**The annotated statement.** A memristor obeys $v=M(q)\,i$ with $\dot q=i$ and carries the current $i=I_0\sin\omega t$. Its $v$–$i$ loop is periodic, is symmetric under $(v,i)\to(-v,-i)$, and passes through the origin with the two slopes $dv/di=M(q_{\min})$ and $dv/di=M(q_{\max})$.

## Comment 1, on "a memristor obeys"

The premises are these.

- The resistance $M$ is a real function of the charge $q$ alone. It is continuous on the interval of charge that the drive covers. Where a derivative of $M$ is needed, the comment says so.
- The current is $i(t)=I_0\sin\omega t$ for all $t$, with $I_0>0$ and $\omega>0$. The period is $T=2\pi/\omega$.
- The charge at $t=0$ is $q(0)=q_0$.

Current is the abscissa and voltage the ordinate, so a slope $dv/di$ is a resistance. With the axes exchanged, each nonzero slope is replaced by its reciprocal.

## Comment 2, on "$q_{\min}$" and "$q_{\max}$"

Integrating $\dot q=i$ from $0$ to $t$ gives

$$q(t)=q_0+\int_0^t I_0\sin\omega\tau\,d\tau=q_0+A\,(1-\cos\omega t),\qquad A=\frac{I_0}{\omega}.$$

Since $\cos\omega t$ takes all values with $|\cos\omega t|\le1$,

$$q_{\min}=q_0,\qquad q_c=q_0+A,\qquad q_{\max}=q_c+A,$$

where $q_c$ is the middle of the interval. The minimum is reached at $t=0$, where the current passes through zero while rising. The maximum is reached at $t=T/2$, where it passes through zero while falling. The extremes of charge therefore coincide with the zeros of current, as $\dot q=i$ demands.

The starting charge $q_0$ stays in the result. Two identical cells under the same drive can have different loops if they start from different charges.

## Comment 3, on "is periodic"

A periodic current does not by itself make $q$ periodic: a current with a nonzero mean adds a fixed charge in every cycle. Here the mean of $i$ over a period is zero, so $q(t+T)=q(t)$. Then

$$v(t+T)=M(q(t+T))\,i(t+T)=M(q(t))\,i(t)=v(t),$$

and the point $(v,i)$ retraces one closed curve from the first cycle on.

## Comment 4, on "is symmetric"

The symmetry comes from reversing time about a zero of the current. The sine is odd and the cosine is even, so

$$i(-t)=-i(t),\qquad q(-t)=q(t).$$

The same resistance thus multiplies the opposite current:

$$v(-t)=M(q(-t))\,i(-t)=-M(q(t))\,i(t)=-v(t).$$

If $(v,i)$ is the point of the loop at time $t$, then $(-v,-i)$ is the point at time $-t$, or equally at $T-t$. Every point of the loop has its mirror point on the loop. No symmetry of the function $M$ was used.

The reflection preserves the curve and reverses the direction of travel, because it pairs $t$ with $-t$. In the plane, reflection through the origin is a rotation by $\pi$, which keeps the sense of circulation. The reversal of time then changes it. Any signed area swept on the side $i>0$ is therefore cancelled on the side $i<0$, and $\oint v\,di=0$ over a full cycle.

## Comment 5, on a tempting shortcut

It is tempting to derive the symmetry from a shift by half a period, since $i(t+T/2)=-i(t)$. The charge, however, changes under this shift:

$$q(t+T/2)=q_c+A\cos\omega t,\qquad q(t)=q_c-A\cos\omega t.$$

Hence

$$v(t+T/2)=-M(q_c+A\cos\omega t)\,i(t).$$

This equals $-v(t)$ for all $t$ if and only if $M(q_c+x)=M(q_c-x)$ for $|x|\le A$. The condition follows directly wherever $i\neq0$, and continuity of $M$ extends it to the end points $|x|=A$. A general $M$ fails this condition, yet its loop keeps the symmetry of Comment 4.

## Comment 6, on "the two slopes"

A slope at the origin needs a curve $v(i)$, and the loop consists of two. Set $s=i/I_0$.

*Rising current*, $-\pi/2\le\omega t\le\pi/2$. Here $\cos\omega t=+\sqrt{1-s^2}$, so

$$v_\uparrow(i)=i\,M\!\left(q_{\min}+A\left[1-\sqrt{1-s^2}\right]\right).$$

*Falling current*, $\pi/2\le\omega t\le3\pi/2$. Here $\cos\omega t=-\sqrt{1-s^2}$, so

$$v_\downarrow(i)=i\,M\!\left(q_{\max}-A\left[1-\sqrt{1-s^2}\right]\right).$$

On each interval the current is strictly monotonic, so each branch is a single-valued function of $i$. In both, the argument of $M$ depends on $i^2$. Each branch is therefore an odd function by itself, and the reflection maps each branch onto itself. The branches join at $i=\pm I_0$, where both have the charge $q_c$.

## Comment 7, on "$dv/di=M(q_{\min})$"

At the origin the ratio $v/i$ has the form $0/0$, and its limit has to be taken. Both branches satisfy $v(0)=0$, so the derivative at $i=0$ is the limit of $v(i)/i$. The factor $i$ cancels for $i\ne0$:

$$\left.\frac{dv_\uparrow}{di}\right|_0=\lim_{i\to0}M\!\left(q_{\min}+A\left[1-\sqrt{1-s^2}\right]\right)=M(q_{\min}),$$

$$\left.\frac{dv_\downarrow}{di}\right|_0=\lim_{i\to0}M\!\left(q_{\max}-A\left[1-\sqrt{1-s^2}\right]\right)=M(q_{\max}).$$

Continuity of $M$ justifies both limits. This proves the statement about the slopes.

If $M$ is also differentiable, the time derivatives give the same result. From $\dot v=M\,\dot i+M'(q)\,i^2$ and $\dot i=I_0\omega\cos\omega t$,

$$\frac{dv}{di}=\frac{\dot v}{\dot i}=M(q)+M'(q)\,A\,\frac{\sin^2\omega t}{\cos\omega t}\qquad(\cos\omega t\neq0).$$

The second term is the difference between the slope of the loop and the resistance $v/i$. It vanishes at $t=0$ and $t=T/2$, which leaves the two values above.

## Comment 8, on how straight the branches are

Let $M$ be differentiable at the two extreme charges. With $1-\sqrt{1-s^2}=s^2/2+O(s^4)$ and $A/I_0^2=1/(\omega I_0)$,

$$v_\uparrow=M(q_{\min})\,i+\frac{M'(q_{\min})}{2\omega I_0}\,i^3+o(i^3),$$

$$v_\downarrow=M(q_{\max})\,i-\frac{M'(q_{\max})}{2\omega I_0}\,i^3+o(i^3).$$

There is no quadratic term. Where $M'$ at the extreme charge is nonzero, the first departure from the tangent is cubic, in agreement with the oddness of each branch.

## Comment 9, on "minimum and maximum"

These words refer to the charge, and the slopes are the resistances at the extreme charges. If $M$ is monotonic on $[q_{\min},q_{\max}]$, they are also the extreme resistances of the cycle. If $M$ takes its least value on the interval only at interior charges, the cell passes through a resistance lower than either slope.

At fixed $I_0$ and $q_0$, the slope $M(q_{\min})=M(q_0)$ does not depend on frequency, while $M(q_{\max})=M(q_0+2I_0/\omega)$ can. Keep $I_0$ and $q_0$ fixed and let $\omega\to\infty$. Then $A\to0$ and $q_{\max}\to q_{\min}=q_0$, so by continuity both slopes tend to $M(q_0)$. Every charge of the cycle lies between $q_{\min}$ and $q_{\max}$, so the whole loop tends to the straight line $v=M(q_0)\,i$.

## Comment 10, on a quadratic $M(q)$

Take

$$M(q)=R_0-k_1q+k_2q^2,\qquad g=M'(q_c)=-k_1+2k_2q_c.$$

Expanded about the middle charge, this is $M(q_c+x)=M(q_c)+gx+k_2x^2$. The even terms cancel in the difference of the slopes:

$$\Delta M=M(q_{\max})-M(q_{\min})=g\,(q_{\max}-q_{\min}).$$

At a given current the branches have the charges $q_c\mp A\sqrt{1-s^2}$, and the same cancellation gives

$$v_\downarrow-v_\uparrow=\Delta M\;i\,\sqrt{1-\frac{i^2}{I_0^2}}.$$

If $\Delta M\neq0$, the branches meet at the origin and at the two turning points $i=\pm I_0$, and nowhere else. If $\Delta M=0$, they coincide and the loop closes to a single curve. For a quadratic $M$, the two origin slopes thus fix the voltage gap at every current.

The function $s\sqrt{1-s^2}$ has its maximum on $0\le s\le1$ where its square $s^2-s^4$ does, at $s^2=1/2$. The largest gap is therefore

$$|v_\downarrow-v_\uparrow|_{\max}=\tfrac12|\Delta M|\,I_0\quad\text{at}\quad i=\pm I_0/\sqrt2.$$

The area of one lobe follows from $\int_0^1 s\sqrt{1-s^2}\,ds=1/3$:

$$S=\int_0^{I_0}|v_\downarrow-v_\uparrow|\,di=\tfrac13|\Delta M|\,I_0^2.$$

The time signal shows the same structure. Insert $x=-A\cos\omega t$ and use $\sin\theta\cos\theta=\tfrac12\sin2\theta$ and $\sin\theta\cos^2\theta=\tfrac14(\sin\theta+\sin3\theta)$:

$$\frac{v(t)}{I_0}=\left[M(q_c)+\frac{k_2A^2}{4}\right]\sin\omega t-\frac{gA}{2}\sin2\omega t+\frac{k_2A^2}{4}\sin3\omega t.$$

All terms are sines, as the odd time symmetry requires. The second harmonic has the coefficient $-gA/2=-\Delta M/4$, so it vanishes exactly when the two slopes are equal.

## Comment 11, with numbers for a model tantalum pentoxide cell

Let a model tantalum pentoxide cell have the quadratic $M(q)$ of Comment 10, with the assumed coefficients $R_0=$ 10000 Ω, $k_1=$ 300 Ω/pC and $k_2=$ 5 Ω/pC². The assumed starting charge is $q_0=$ 5 pC. The drive has the amplitude $I_0=$ 100 µA and the frequency $\omega/2\pi=$ 1 MHz. The results belong to this model.

The charge amplitude is $A=I_0/\omega=$ 15.9 pC, so the charge runs from $q_{\min}=$ 5 pC to $q_{\max}=$ 36.8 pC. The slopes at the origin are

| Passage through the origin | Charge (pC) | Slope $dv/di$ (Ω) |
|---|---|---|
| rising current | 5 | 8625 |
| falling current | 36.8 | 5733 |

The parabola has its minimum at $q=k_1/(2k_2)=$ 30 pC, inside the covered interval. The resistance there is $R_0-k_1^2/(4k_2)=$ 5500 Ω, which is lower than both slopes. This is the case described in Comment 9. Since this minimum is positive, $v$ has the sign of $i$ throughout, and the loop lies in the first and third quadrants.

The difference of the slopes is $\Delta M=$ −2892 Ω. It is negative, so at the same positive current the falling branch has the lower voltage. The largest gap between the branches is $\tfrac12|\Delta M|I_0=$ 145 mV, reached at $|i|=I_0/\sqrt2=$ 70.7 µA. Each lobe has the area $S=\tfrac13|\Delta M|I_0^2=$ 9.64 µW, in units of voltage times current.

The drive frequency $\omega/2\pi$ is varied in the plot of the two origin slopes, with $I_0=$ 100 µA, $q_0=$ 5 pC and the coefficients of $M(q)$ held fixed. The slope for rising current stays constant, while the slope for falling current drops to a minimum and then climbs back towards it at high frequency. The slopes are also equal at 0.637 MHz, where the loop of this model closes to a single curve.

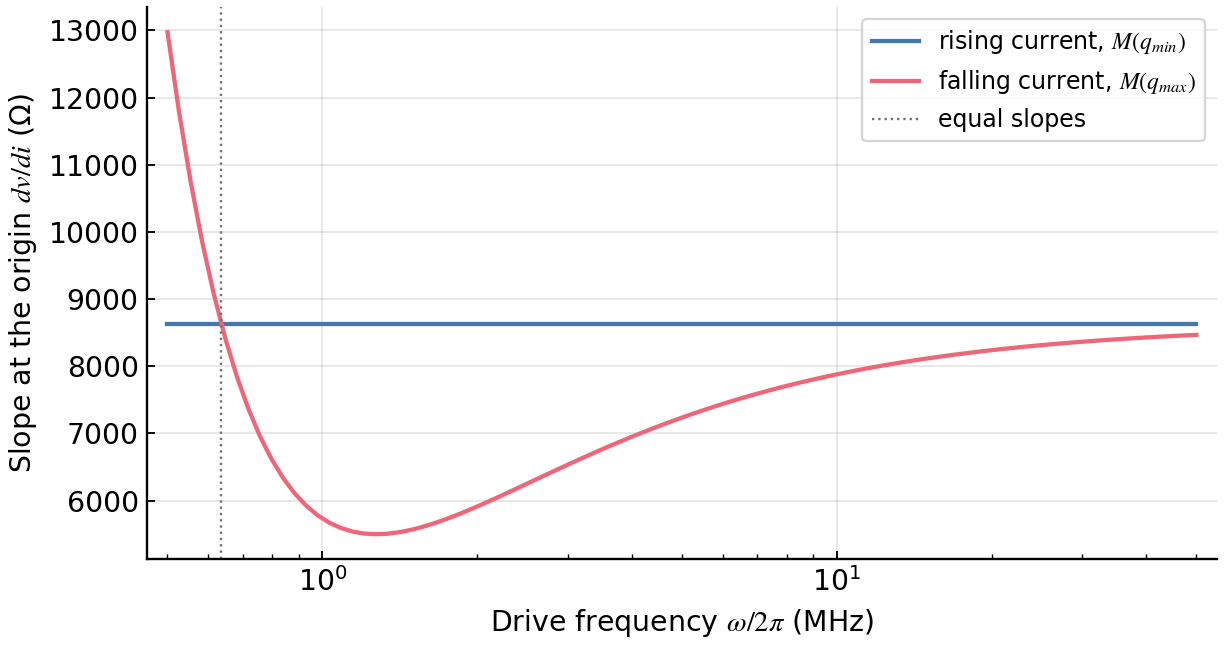

